# Athermal nucleation during a rapid quench: comments on the rate and its ratio

**The statement under comment.** A melt at temperature $T$ below its melting point $T_m$ contains crystalline clusters of $n$ atoms, with $f(n)$ clusters per volume and per unit of size. It cools at the rate $Q=-dT/dt>0$. The fall of the critical size $n^*(T)$ adds the nucleation rate

$$J_{\rm ath}=Q\,f(n^*)\left|\frac{dn^*}{dT}\right| .$$

If the quench starts from the steady state at $T$, the ratio to the steady thermal rate $J_s$ at that temperature is, at the start of the quench,

$$R=\frac{J_{\rm ath}}{J_s}=\frac{Q\,|dn^*/dT|}{2Z\beta^*}.$$

Here $\beta^*$ is the rate at which a critical cluster gains atoms, and $Z$ is the Zeldovich factor defined below.

**On "nucleated".** A cluster counts as nucleated when its size exceeds the critical size of that instant. A cluster can therefore enter the count in two ways: it grows past $n^*$, or $n^*$ falls past it. The first way is thermal, the second athermal.

**On "equilibrium population".** This is $N(n)=N_0\,e^{-W(n)/k_BT}$, with $W$ the work of forming a cluster and $N_0$ a constant. Take a sphere with a constant interface energy $\gamma$, an atomic volume $v$ and a driving force per atom $\Delta\mu=\Delta h\,(1-T/T_m)$, where $\Delta h$ is the heat of fusion per atom:

$$W(n)=-n\,\Delta\mu+g\,n^{2/3},\qquad g=\gamma\,(36\pi)^{1/3}v^{2/3}.$$

Setting $W'(n)=0$ gives the critical size, and differentiation gives its slope:

$$n^*=\left(\frac{2g}{3\Delta\mu}\right)^3,\qquad \frac{dn^*}{dT}=\frac{3n^*}{T_m-T}>0 .$$

Cooling thus lowers $n^*$, and $J_{\rm ath}$ is positive.

**On $Z$.** The curvature at the top is $W''(n^*)=-\Delta\mu/(3n^*)$. With the definition $Z^2=-W''(n^*)/(2\pi k_BT)$,

$$Z=\sqrt{\frac{\Delta\mu}{6\pi k_BT\,n^*}},\qquad N(n)\simeq N^*e^{\pi Z^2(n-n^*)^2},$$

where $N^*=N(n^*)$. The second expression is the parabolic form of the barrier.

## First derivation: a flux through a moving boundary

**On "added".** Treat $n$ as continuous. Growth and dissolution carry a flux $J(n,t)$ along the size axis, and conservation of clusters reads $\partial f/\partial t=-\partial J/\partial n$. Let $M(t)$ be the number of clusters per volume above $n^*(t)$, including those that have grown out of the range at some large size $n_{\max}$:

$$M(t)=\int_{n^*(t)}^{n_{\max}}f\,dn+\int_0^tJ(n_{\max},t')\,dt'.$$

The lower limit moves, so Leibniz's rule gives

$$\frac{dM}{dt}=-f(n^*)\frac{dn^*}{dt}-\int_{n^*}^{n_{\max}}\frac{\partial J}{\partial n}\,dn+J(n_{\max},t).$$

The integral equals $J(n_{\max},t)-J(n^*,t)$, and the terms at $n_{\max}$ cancel. With $dn^*/dt=-Q\,dn^*/dT$,

$$\frac{dM}{dt}=J(n^*,t)+Q\,f(n^*)\frac{dn^*}{dT}.$$

The second term is $J_{\rm ath}$. In a frozen distribution $J=0$, and this term is the whole rate. In a distribution that still evolves, it adds to the thermal flux.

**On "half".** The flux follows from detailed balance in its continuous form:

$$J=-\beta N\,\frac{\partial}{\partial n}\left(\frac fN\right),$$

with $\beta(n)$ the attachment rate. In the steady state $J=J_s$ does not depend on $n$. Small clusters keep their equilibrium population, so $f/N\to1$ there. Large clusters are removed, so $f/N\to0$ there. Integration from $n$ upwards gives

$$\frac{f(n)}{N(n)}=J_s\int_n^\infty\frac{dn'}{\beta(n')N(n')} .$$

Now put $\beta=\beta^*$ and the parabolic form of $N$ into the integral, and write $x=n-n^*$. The integral over the whole barrier must equal $1/J_s$:

$$\frac1{J_s}=\frac1{\beta^*N^*}\int_{-\infty}^{\infty}e^{-\pi Z^2x^2}dx=\frac1{Z\beta^*N^*},\qquad J_s=Z\beta^*N^* .$$

The distribution becomes

$$\frac{f(n)}{N(n)}=\tfrac12\,{\rm erfc}\!\left(\sqrt\pi\,Zx\right),$$

which is $\tfrac12$ at $x=0$. The half is the share of the Gaussian integral that lies above the critical size.

**On the ratio.** Division gives

$$R=\frac{Q\,|dn^*/dT|\,N^*/2}{Z\beta^*N^*}=\frac{Q\,|dn^*/dT|}{2Z\beta^*}.$$

At the first instant of the quench the thermal flux is still $J_s$, so the full rate is $J_s(1+R)$.

**On the curved barrier.** The steady distribution also gives the ratio before the parabola is introduced. Setting $n=n^*$ and dividing by $J_s$,

$$R_{\rm full}=Q\left|\frac{dn^*}{dT}\right|\int_{n^*}^{\infty}\frac{N^*}{\beta N}\,dn .$$

The part of the barrier below $n^*$ has dropped out: it affects $f(n^*)$ and $J_s$ by the same factor.

## Second derivation: a random walk and a list of activation temperatures

**On the walk.** Now keep $n$ an integer. A cluster gains an atom at the rate $\beta_n$ and loses one at the rate $\alpha_n$. Detailed balance defines an exchange rate for each step,

$$w_n=\beta_nN_n=\alpha_{n+1}N_{n+1}.$$

Let $q_n$ be the probability that a cluster of size $n$ reaches a large size $b$ before a small size $a$, so that $q_a=0$ and $q_b=1$. The next step is a gain or a loss, hence

$$(\alpha_n+\beta_n)\,q_n=\alpha_nq_{n-1}+\beta_nq_{n+1}.$$

Multiplication by $N_n$ turns this into

$$w_n(q_{n+1}-q_n)=w_{n-1}(q_n-q_{n-1})=K,$$

with $K$ the same for every step. Summing $q_{n+1}-q_n=K/w_n$ from $a$ to $b-1$ gives $K^{-1}=\sum_n1/w_n$.

**On the steady population.** Close the range from $a$ to $b$ with reflecting ends and let it reach equilibrium. Label each cluster by the end it visited last. A walk with detailed balance is reversible in time, so the share of clusters of size $n$ that came last from $a$ equals the probability of reaching $a$ next, which is $1-q_n$. These clusters have the full population $N_a$ at $a$ and lose their label at $b$. They therefore obey the conditions of steady nucleation, and

$$f_n=N_n(1-q_n).$$

Their net rate over a step is

$$\beta_nf_n-\alpha_{n+1}f_{n+1}=w_n(q_{n+1}-q_n)=K,$$

so $J_s=K$.

**On the two halves of the walk.** Let the critical size be the integer $m$, with $a$ and $b$ equally far from it, and let the exchange rates follow the parabola at the midpoints of the steps:

$$w_{m+k}=\beta^*N^*e^{\pi Z^2(k+1/2)^2}.$$

The steps $k$ and $-1-k$ have equal rates. The sum of $1/w_n$ from $a$ to $m$ therefore equals the sum from $m$ to $b$, which gives $q_m=\tfrac12$ and $f_m=N_m/2$. For ends many widths $1/Z$ away, Poisson's summation formula gives

$$\sum_{k=-\infty}^{\infty}e^{-\pi Z^2(k+1/2)^2}=\frac1Z\left(1-2e^{-\pi/Z^2}+\dots\right).$$

For $Z\ll1$ this is $1/Z$, and $J_s=Z\beta^*N^*$.

**On "past a frozen distribution".** Stop the walk and cool. Each size $n$ now has an activation temperature $\Theta_n$, defined by $n^*(\Theta_n)=n$. Solving the expression for the critical size gives

$$\Theta_n=T_m\left[1-\left(\frac cn\right)^{1/3}\right],\qquad c=\left(\frac{2g}{3\Delta h}\right)^3 .$$

The clusters of size $n$ enter the count when $T$ passes $\Theta_n$, and those of size $n-1$ follow after the time $(\Theta_n-\Theta_{n-1})/Q$. The rate, averaged over this interval, is

$$J_{\rm ath}=\frac{Q\,f_n}{\Theta_n-\Theta_{n-1}} .$$

For $n\gg1$ the difference becomes the slope

$$\frac{d\Theta}{dn}=\frac{T_m-\Theta}{3n},$$

the reciprocal of $dn^*/dT$ at $n^*=n$. Thus $J_{\rm ath}=Q\,f(n^*)\,|dn^*/dT|$. With $f_m=N_m/2$ and $J_s=Z\beta^*N^*$ the ratio is again $Q|dn^*/dT|/(2Z\beta^*)$.

**On "athermal".** The number of clusters activated between two temperatures is the sum of $f_n$ over the sizes passed. It contains no $Q$. Faster cooling of a frozen distribution raises the rate and shortens the time by the same factor.

**On survival.** The value $q_m=\tfrac12$ has a second meaning. If cooling stopped and the walk resumed just as a cluster became critical, that cluster would reach $b$ before $a$ with probability $\tfrac12$. The rate $J_{\rm ath}$ counts passages of the critical size, as laid down at the start, and not survivors of such a stop.

## What each route assumes

**Both routes.** Clusters change by single atoms with detailed balance, and the steady state at $T$ is complete when the quench starts. The factor $\tfrac12$ and the form $J_s=Z\beta^*N^*$ need a parabolic barrier and a constant $\beta$ across its top. The explicit slope $3n^*/(T_m-T)$ needs constant $\gamma$, $v$ and $\Delta h$.

**The first route.** Size is continuous, and $f$ is smooth at $n^*$. Freezing is not needed for the athermal term, since Leibniz's rule holds with any flux $J$. The ratio at the first instant therefore holds for mobile clusters as well.

**The second route.** Size is discrete. The slope of $\Theta$ needs $n\gg1$, and the sum over steps needs $Z\ll1$. The list of activation temperatures needs clusters that keep their size while $n^*$ passes them.

**On how frozen the clusters are.** Let $\tau=1/(ZQ|dn^*/dT|)$, the time that $n^*$ would need at its initial speed to move by $1/Z$. At the top of the barrier gains and losses both occur at the rate $\beta^*$, so random steps spread a size by

$$\sqrt{2\beta^*\tau}=\frac1Z\,\frac1{\sqrt R}.$$

The slope of the barrier adds a drift velocity $\beta^*\,d\ln N/dn=2\pi Z^2\beta^*x$, which stretches a distance $x$ from the initial top by the factor $e^{2\pi Z^2\beta^*\tau}=e^{\pi/R}$. Both changes are small when $R\gg\pi$. The ratio thus also measures how well the clusters are frozen.

**On the later quench.** The half belongs to the start. Once $T$ has fallen, the frozen $f$ must be compared with the equilibrium population of the new temperature. With $\varphi=f(n^*)/N(n^*)$ at the current $T$, the ratio to the steady thermal rate at that $T$ is

$$\frac{J_{\rm ath}}{J_s}=\varphi\,\frac{Q\,|dn^*/dT|}{Z\beta^*}.$$

## A model mark

**On the premises.** As a model of an Ag-In-Sb-Te mark after a femtosecond pulse, take an undercooled melt that dwells at 600 K until its clusters are steady and then cools at $Q=$ 10¹¹ K/s. The material parameters are assumed: $T_m=$ 800 K, $\Delta h=$ 0.15 eV, $\gamma=$ 0.06 J/m² and $v=$ 0.03 nm³. The attachment rate is assumed to be $\beta^*=4n^{*2/3}k_a$ with $k_a=$ 10⁹ s⁻¹, and $\beta$ varies with size as $n^{2/3}$. The results belong to this model.

**On the values.**

| Quantity at the start of the quench | Value |
|---|---|
| critical size $n^*$ | 30.0 |
| barrier $W(n^*)/k_BT$ | 10.9 |
| slope $dn^*/dT$ | 0.451 K⁻¹ |
| Zeldovich factor $Z$ | 0.0358 |
| attachment rate $\beta^*$ | 3.87 × 10¹⁰ s⁻¹ |
| ratio $R$, parabolic barrier | 16.3 |
| ratio $R_{\rm full}$, curved barrier | 15.4 |

The athermal rate exceeds the steady thermal rate in this model. During $\tau$ the random spread is 0.248 of the width $1/Z$, and the drift stretches distances by the factor 1.21.

**On the half after a short fall.** Let the model cool by 10 K with frozen clusters. The critical size drops to 25.9. The frozen population there follows from the steady distribution at the starting temperature, and division by the new equilibrium population gives $\varphi=$ 0.297. It lies below $\tfrac12$, so the factor $\tfrac12$ may not be carried along through the quench.

How quickly does the factor $\tfrac12$ fail as the frozen clusters cool? The plot shows $\varphi$ against the temperature drop from the steady state at 600 K, with the material parameters of the model held fixed, and also the same frozen population divided by the equilibrium population of the starting temperature. Both ratios begin at $\tfrac12$, but $\varphi$ falls from the outset while the other rises, so the fall of $\varphi$ comes from the larger equilibrium population at the new temperature.

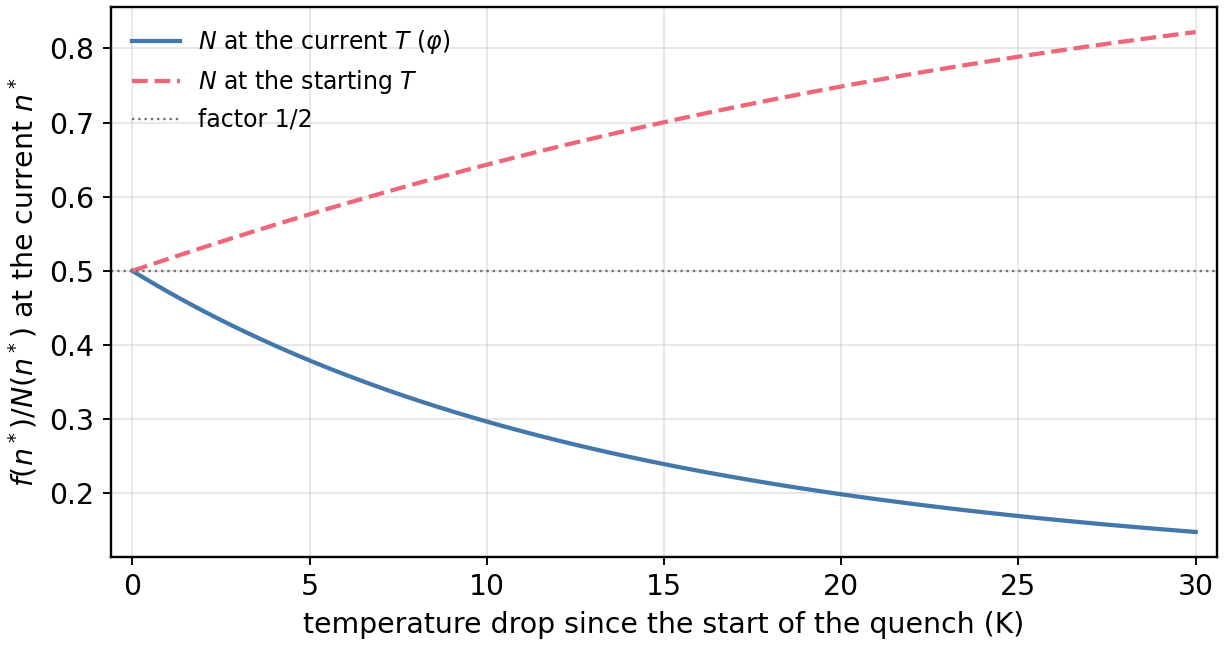

